**Thin marker layer on a wiring metal: which changes push more marker down a grain boundary?**

I have a model system: a thin marker layer on a thick polycrystalline wiring metal, with one grain boundary normal to the surface. The layer holds M = 10¹⁵ atoms/cm² and the anneal lasts t = 3600 s. I assume a lattice diffusivity D = 10⁻¹⁸ m²/s, a boundary diffusivity D_b = 10⁻¹³ m²/s and a boundary width δ = 0.5 nm.

I look at the concentration in the boundary, at the surface and 5000 nm down. What happens if I double M, D_b, t or D, one at a time? My guess is that faster diffusion of any kind brings more marker to the deep point.

**Answer**

The guess fails for D. Doubling the lattice diffusivity lowers the deep concentration and raises the one where the boundary meets the surface.

**The solution**

Premises: the metal is semi-infinite, the boundary is an isolated uniform slab, and the marker is dilute and does not segregate. The diffusivities are constant, and the layer is an instantaneous source on a surface that then passes no flux. Let y be depth and x the distance from the slab's edge. In the crystal c obeys the diffusion equation. At x = 0 the slab balance is

∂c/∂t = D_b ∂²c/∂y² + (2D/δ) ∂c/∂x.

Define η = y/√(Dt), ξ = x/√(Dt), Δ = D_b/D and β = (Δ−1)δ/(2√(Dt)). Suzuoka's solution is

c = M/√(πDt) · { exp(−η²/4) + ¼ ∫₁^Δ (η²/σ − 2) σ^(−3/2) exp(−η²/(4σ)) erfc(X) dσ }

X = ½ √((Δ−1)/(Δ−σ)) · (ξ + (σ−1)/β).

It is minus the depth derivative of Whipple's constant-source solution, with the surface concentration replaced by M. The integral term is negative at the surface and integrates to zero over depth. So at every x the depth integral of c is M: the boundary moves marker downwards at the expense of the surface.

**Reasoning first**

The factor multiplying erfc(X), including the ¼, is the σ-derivative of σ^(−1/2) exp(−η²/(4σ)). Integrate by parts at ξ = 0 and put σ = 1 + (Δ−1)τ/t. The direct term cancels, leaving

c_b = M ∫₀ᵗ p(τ) exp(−y²/(4S)) / √(πS) dτ

S = D(t−τ) + D_b τ

p(τ) = −(d/dτ) erfc( τ√D / (δ√(t−τ)) ).

This is an average of Gaussians. Each has the spread of an atom that spent time τ in the boundary and t−τ in the crystal. For τ ≪ t, the weight p sets a typical boundary time of order δ√(t/D). A larger D shortens that time, so where D_b τ ≫ Dt the marker in the boundary gets less far down.

For β ≫ 1 and δ ≪ √(Dt), a single length w remains:

c_b ≈ (M/w) φ(y/w), with w² = βDt = (D_b − D)(δ/2)√(t/D)

φ(z) = (2/π) ∫₀^∞ exp(−u⁴/4 − z²/(4u²)) du.

Here w = 1220 nm. At the surface c_b ∝ 1/w, so a longer w lowers it. At fixed depth, c_b = (M/y) zφ(z) with z = y/w. In the variables ln u and ln z the integrand is log-concave, so by Prékopa's theorem φ is log-concave in ln z. Hence the slope of zφ changes sign once, between z = 1/2 and z = 2. Your deep point has z = 4.08, on the side where a longer w raises c_b.

Predictions, using D_b ≫ D:

• **Double M:** w stays the same, and c_b doubles at both points.
• **Double D_b:** w grows by 2^(1/2). The surface value falls by that factor; the deep value changes by a factor 2.43.
• **Double t:** w grows by 2^(1/4). The surface value falls by that factor; the deep value changes by a factor 1.67.
• **Double D:** w shrinks by 2^(1/4). The surface value rises by that factor; the deep value changes by a factor 0.508.

**Now the full integral**

Before any change, Suzuoka's formula gives c_b = 6.42 × 10¹⁸ cm⁻³ at the surface and 1.64 × 10¹⁷ cm⁻³ at the deep point. The new values divided by these are:

• **Double M:** surface 2, deep 2.
• **Double D_b:** surface 0.715, deep 2.44.
• **Double t:** surface 0.835, deep 1.67.
• **Double D:** surface 1.16, deep 0.510.

All the signs match, and each factor agrees with its prediction within 5 percent.

Only the curve for doubled D starts above 1 at the surface and ends below it at depth; the curves for doubled D_b and doubled t do the reverse. Each curve is c_b from the full integral after one doubling, divided by its value before, at the same depth y. The other parameters stay at t = 3600 s, D = 10⁻¹⁸ m²/s, D_b = 10⁻¹³ m²/s and δ = 0.5 nm, and M cancels in the ratio.

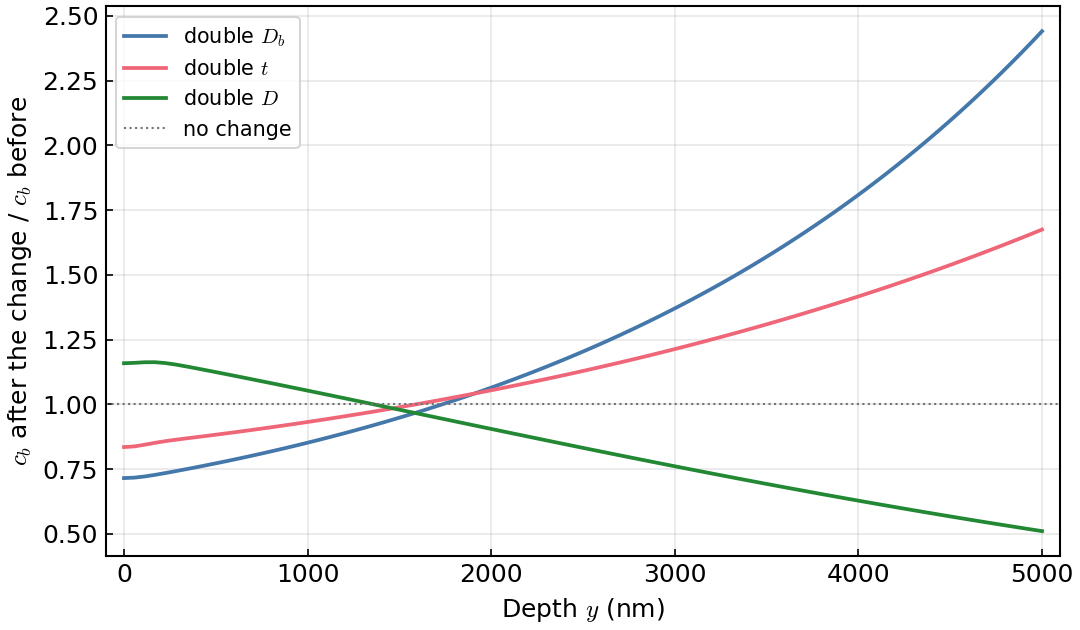

Far from the boundary (ξ → ∞) the erfc term vanishes and the surface concentration is M/√(πDt). Doubling D lowers it by √2 there, while the same change raises it at the boundary. Far from the boundary, a larger D spreads the marker deeper; in the boundary, it drains the fast path sooner.